\section*{The exchange gap as a flux}

Use atomic units. Like atoms $a,b$ at $z=\mp R/2$ each carry one $s$ electron of binding energy $I=\alpha^2/2$. The real, normalised singlet and triplet functions $\Psi_S,\Psi_T$ are even and odd under exchange $P$ of the electron positions. Put $\Delta=E_T-E_S$ and $x=(z_1-z_2)/\sqrt2$. Green's theorem on $x<0$, bounded by the hyperplane $\Sigma$ where $z_1=z_2$, gives
\begin{equation}\label{green}
\Delta\int_{x<0}\Psi_S\Psi_T\,d\tau=\frac12\int_\Sigma(\Psi_T\partial_x\Psi_S-\Psi_S\partial_x\Psi_T)\,dS .
\end{equation}
Choose signs so that $\Psi=(\Psi_S+\Psi_T)/\sqrt2$ is localised in $x<0$, with weight $w$ in $x>0$. Since $P$ preserves $\Sigma$ and reverses $x$,
\begin{equation}\label{flux}
(1-2w)\,\Delta=-2\int_\Sigma(P\Psi)\,\partial_x\Psi\,dS .
\end{equation}

\subsection*{Two-well model}

Keep the coordinate $x$ alone. The two assignments of electrons to atoms become two wells, each of energy $-2I$ when isolated:
\begin{equation}
H=-\tfrac12\partial_x^2-\kappa[\delta(x+d)+\delta(x-d)],\qquad d=R/\sqrt2,\quad\kappa=\sqrt2\,\alpha .
\end{equation}
Between the wells $\Psi_S\propto\cosh k_+x$ and $\Psi_T\propto-\sinh k_-x$; outside they decay as $e^{-k_\pm|x|}$, with energies $-k_\pm^2/2$. The slope jumps require
\begin{equation}\label{match}
k_+(1+\tanh k_+d)=k_-(1+\coth k_-d)=2\kappa .
\end{equation}
For $L=2\alpha R>1$, with $W_0$ the principal Lambert function,
\begin{equation}
k_\pm=\kappa\left[1+W_0(\pm Le^{-L})/L\right].
\end{equation}
Scale both functions to 1 at $x=-d$. The right side of \eqref{green} is then $f=k_-/(2\cosh k_+d\,\sinh k_-d)$, and by \eqref{match} the overlap on the left is $2f/(k_+^2-k_-^2)$. The flux therefore returns the eigenvalue difference exactly:
\begin{equation}
\Delta_{\rm m}=\tfrac12(k_+^2-k_-^2).
\end{equation}
Inserting instead the isolated-well function $\Psi=\sqrt\kappa\,e^{-\kappa|x+d|}$ and $w=0$ in \eqref{flux} gives
\begin{equation}
\Delta_0=4\alpha^2e^{-2\alpha R},
\end{equation}
the large-$L$ form of $\Delta_{\rm m}$, since $W_0(y)\simeq y$ for small $y$.

\subsection*{Coulomb atoms}

Take cores of unit charge and orbital tails $\phi=Ar^{1/\alpha-1}e^{-\alpha r}/\sqrt{4\pi}$. Assume $\alpha R\gg1$, $\alpha^2R\gg1$, $w\to0$, energy $-2I$, and transverse positions $\boldsymbol\rho_i$ near the axis. Write $\Psi=\phi(r_{1a})\phi(r_{2b})\chi$. Dropping second derivatives of $\chi$ (WKB) and taking $\phi'=-\alpha\phi$ leaves
\begin{equation}
\alpha(\partial_{z_1}-\partial_{z_2})\ln\chi=\frac1{R/2-z_1}+\frac1{R/2+z_2}-\frac1R-\frac1{r_{12}} .
\end{equation}
Integrate at fixed $z_1+z_2$, starting from $\chi=1$ at $z_1=-R/2$ or $z_2=R/2$. On $\Sigma$, with $q=2|z_1|/R$, $\rho=|\boldsymbol\rho_1-\boldsymbol\rho_2|$ and $\beta=2\alpha/[R(1-q^2)]$,
\begin{align}
\chi^{2\alpha}&=\frac{8\rho\,e^{q-1}}{R(1+q)^2(1-q)},\\
\phi(r_{ia})\phi(r_{ib})&=\frac{A^2}{4\pi}\left[\frac{R^2(1-q^2)}4\right]^{1/\alpha-1}e^{-\alpha R-\beta\rho_i^2}.
\end{align}
With $\partial_x\Psi\simeq-\sqrt2\,\alpha\Psi$ and $dS=\sqrt2\,dz_1\,d^2\rho_1\,d^2\rho_2$, \eqref{flux} becomes $\Delta=4\alpha R\int_0^1dq\int\Psi\,P\Psi\,d^2\rho_1\,d^2\rho_2$. The transverse integral of $\rho^{1/\alpha}e^{-\beta(\rho_1^2+\rho_2^2)}$ is $(\pi/\beta)^2(2/\beta)^{1/(2\alpha)}\Gamma(1+\frac1{2\alpha})$. Hence
\begin{align}
\Delta&=C\,R^{7/(2\alpha)-1}e^{-2\alpha R},\\
C&=\frac{A^4\,\Gamma(1+\frac1{2\alpha})}{2^{1/\alpha}\alpha^{1+1/(2\alpha)}}\int_0^1(1-q)^{3/(2\alpha)}(1+q)^{1/(2\alpha)}e^{(q-1)/\alpha}\,dq .
\end{align}
Hydrogen ($\alpha=1$, $A=2$) gives the Herring--Flicker gap
\begin{equation}
\Delta_{\rm HF}=1.64\,R^{5/2}e^{-2R}.
\end{equation}

\subsection*{Comparison}

The two-well model has the same exponential but no power of $R$. The Coulomb power collects $4/\alpha-4$ from the four tails, $1$ from the axial length, $2$ from the transverse areas and $-1/(2\alpha)$ from $\chi^2$. A model alkali dimer with assumed $I=4$~eV has $\alpha=0.542$ and power 5.46.

For two hydrogenic donors ($\alpha=1$) in a model semiconductor with one isotropic valley, assume effective mass $0.3\,m_e$ and relative permittivity 12. The units of length and energy become $a^*=2.12$~nm and 56.7~meV.

\begin{center}
\begin{tabular}{ccccc}
$R/a^*$ & $R$ (nm) & $\Delta_{\rm m}$ (meV) & $\Delta_0$ (meV) & $\Delta_{\rm HF}$ (meV)\\ \hline
4 & 8.47 & 0.0760708 & 0.0760700 & 0.996\\
5 & 10.6 & 0.0102950 & 0.0102950 & 0.235\\
6 & 12.7 & 0.00139327 & 0.00139327 & 0.0503
\end{tabular}
\end{center}

Across the table $\Delta_{\rm m}/\Delta_0$ approaches 1, while $\Delta_{\rm HF}/\Delta_0=CR^{5/2}/4$ grows from 13.1 to 36.1.

The exchange gap of the two donors is plotted on a logarithmic scale against their separation, for $\alpha=1$, $a^*=2.12$ nm and an energy unit of 56.7 meV. The two-well results $\Delta_{\rm m}$ and $\Delta_0$ merge on this scale into one straight line, the exponential $e^{-2R}$. The Coulomb gap $\Delta_{\rm HF}$, an asymptotic result for $R\gg1$, lies above them and falls more slowly because of its factor $R^{5/2}$.

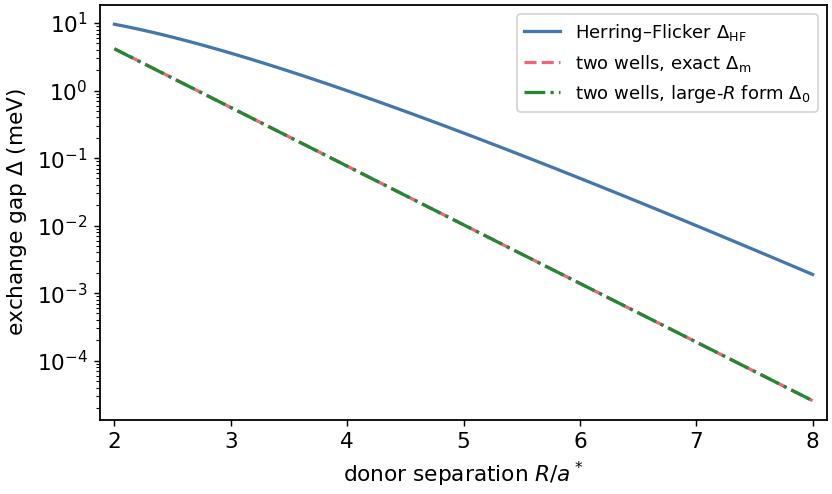

